# The two-dimensional theta point from four hexagons

A self-avoiding walk of $N$ steps on the honeycomb lattice is our model of one chain in a Langmuir monolayer, such as poly(methyl methacrylate) on water. Its theta point is the self-attraction that separates swollen from collapsed chains. There the size scales as $R\sim N^{\nu_\theta}$, and a shift $\delta\varepsilon$ of the contact energy acts through $\delta\varepsilon\,N^{\phi}/k_BT$. This defines $\nu_\theta$ and the crossover exponent $\phi$. The sign $\sim$ means equal exponents at large size.

## Random blocking gives attraction

Forbid each hexagon independently with probability $p$, and bar the walk from the edges of forbidden hexagons. Averaging the walk's weight over these patterns (the annealed average) gives $W=(1-p)^H$, where $H$ counts the distinct hexagons it borders.

Call a run of consecutive steps along one hexagon a visit. The first step of an open walk starts two visits, and each later step starts one. If $K$ of these visits are returns, or contacts, then $H=N+1-K$ and

$$W=(1-p)^{N+1}e^{\varepsilon K/k_BT},\qquad \varepsilon=-k_BT\ln(1-p).$$

Each contact therefore lowers the energy by $\varepsilon$.

Now colour the hexagons black with probability $q$ and white otherwise. This is site percolation on the triangular lattice, critical at $q=1/2$. A hull is a line separating black from white. A closed walk bordering $H_{\rm in}$ hexagons inside and $H_{\rm out}$ outside is a hull with black inside with probability $q^{H_{\rm in}}(1-q)^{H_{\rm out}}$. At $p=q=1/2$, this probability and $W$ both equal $2^{-H}$.

## The four-hexagon patch

Take a rhombus with hexagons A, B in the top row and C, D in the bottom row. All pairs touch except A and D, giving 19 edges in total.

Surround it with a fixed frame of hexagons, black above and below, white left and right. The frame corner at B is black and that at C is white. Along the rim, A and D each face two black and two white hexagons, B faces two black and one white, and C faces one black and two white. Frame hexagons are allowed and do not count in $H$.

The frame changes colour at four rim vertices. Two non-touching strands, representing two pieces of a long chain, join these vertices in pairs. Each strand pair fixes a colouring, with the colour changing across a strand. Conversely, each colouring gives a strand pair without extra loops, because every patch hexagon touches the frame in both colours. For the same reason $H=4$. The 16 configurations have total weight $16(1-p)^4$, which equals one at $p=1/2$.

Let $N$ count the steps of both strands and $M$ the hexagons they share, their mutual contacts.

| B and C | A and D | Configurations | $N$ | $M$ |
|---|---|---|---|---|
| same colour | both match B | 2 | 7 | 0 |
| same colour | one matches B | 4 | 9 | 1 |
| same colour | neither matches B | 2 | 11 | 2 |
| B black, C white | any | 4 | 9 | 2 |
| B white, C black | any | 4 | 11 | 2 |

With extra weights $x$ per step and $w=e^{\delta\varepsilon/k_BT}$ per mutual contact, the partition function at $p=1/2$ is

$$Z=\frac{2x^7+4x^9w+4x^9w^2+6x^{11}w^2}{16}.$$

Differentiating $\ln Z$ at $x=w=1$ gives $\langle N\rangle=19/2$ and $\langle M\rangle=3/2$.

## Contacts measure the percolation response

A hexagon is pivotal if flipping its colour makes or breaks a black path from top to bottom. When such a path exists, the strands flank the black cluster. A hexagon borders both strands precisely when turning it white would join left to right and cut the path. Exchanging colours covers the other case, so mutual contacts are the pivotal hexagons.

By Russo's formula for independent sites, their mean number is $dP/dq$, where $P$ is the probability of the black path. Here the path needs AC, BC or BD to be black, so

$$P=3q^2-2q^3,\qquad P'(1/2)=3/2=\langle M\rangle.$$

## Exponents from one doubling

A single hexagon in the same kind of frame has $Z=x^3w$ and $P=q$. Doubling the side thus multiplies $\langle N\rangle$ by $19/6$, and both $\langle M\rangle$ and $P'(1/2)$ by $3/2$.

Define patch exponents by applying $\langle N\rangle\propto R^{d_{\rm hull}}$, $P'(1/2)\propto R^{1/\nu_{\rm perc}}$ and $\langle M\rangle\propto\langle N\rangle^{\phi}$ to this doubling. Then

$$\nu_\theta=\frac{\ln 2}{\ln(19/6)}=\frac{1}{d_{\rm hull}},\qquad \phi=\frac{\ln(3/2)}{\ln(19/6)}=\frac{\nu_\theta}{\nu_{\rm perc}}.$$

## The general statement

For critical site percolation on the triangular lattice, the Smirnov–Werner theorem gives the probability that $k=2$ or $4$ paths of alternating colour run from a hexagon to distance $R$. It scales as $R^{-(k^2-1)/12}$. A hull step needs two such paths and a pivotal hexagon needs four. Multiplying by the $R^2$ available positions gives

$$N\sim R^{7/4},\qquad M\sim R^{3/4}.$$

By Kesten's scaling relation, the second power is $1/\nu_{\rm perc}$, with $\nu_{\rm perc}$ the correlation-length exponent. Hence $\nu_{\rm perc}=4/3$ and $d_{\rm hull}=7/4=1+1/\nu_{\rm perc}$.

We adopt the scaling premise that contacts between nearby chain segments are absorbed into the step weight, while distant contacts act through $\delta\varepsilon\,M/k_BT$. Eliminating $R$ gives

$$\boxed{\nu_\theta=\frac{1}{d_{\rm hull}}=\frac47,\qquad \phi=\frac{\nu_\theta}{\nu_{\rm perc}}=\frac37.}$$

Because $\phi>0$, a shift of either sign grows with $N$, which identifies $p=1/2$ as the theta point.

| Exponent | One doubling | Large-size limit |
|---|---|---|
| $d_{\rm hull}$ | 1.66 | 1.75 |
| $\nu_{\rm perc}$ | 1.71 | 1.33 |
| $\nu_\theta$ | 0.601 | 0.571 |
| $\phi$ | 0.352 | 0.429 |

Both columns obey $\nu_\theta=1/d_{\rm hull}$ and $\phi=\nu_\theta/\nu_{\rm perc}$. The relation $d_{\rm hull}=1+1/\nu_{\rm perc}$ belongs to the limit: the patch gives 1.58 for its right side.

## Numbers for a model chain

Assume 1000 steps of length $\ell=$ 0.5 nm, and set the scaling prefactors to one. At 300 K the theta attraction is $\varepsilon=k_BT\ln2=$ 17.9 meV. The model chain has size $\ell N^{4/7}=$ 25.9 nm, and it crosses over from theta behaviour when $|\delta\varepsilon|$ reaches $k_BT\,N^{-3/7}=$ 1.34 meV.

The plot below shows the crossover energies $k_BT(\ln 2\pm N^{-\phi})$ against $N$ at 300 K, with chains collapsed above the upper branch, swollen below the lower one, and theta-like in between. This window closes on 17.9 meV as the chain grows. The patch value $\phi=$ 0.352 closes it more slowly than the limit $\phi=3/7$, leaving the model chain a half-width of 2.28 meV instead of 1.34 meV.

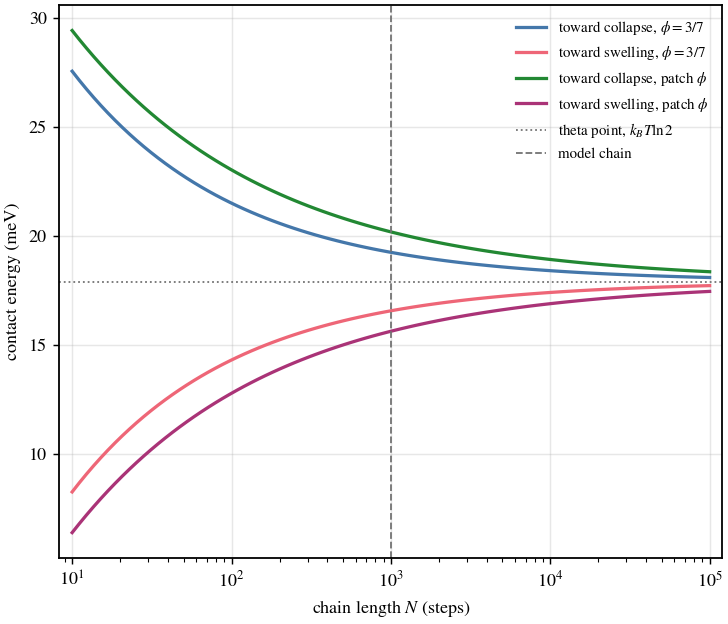

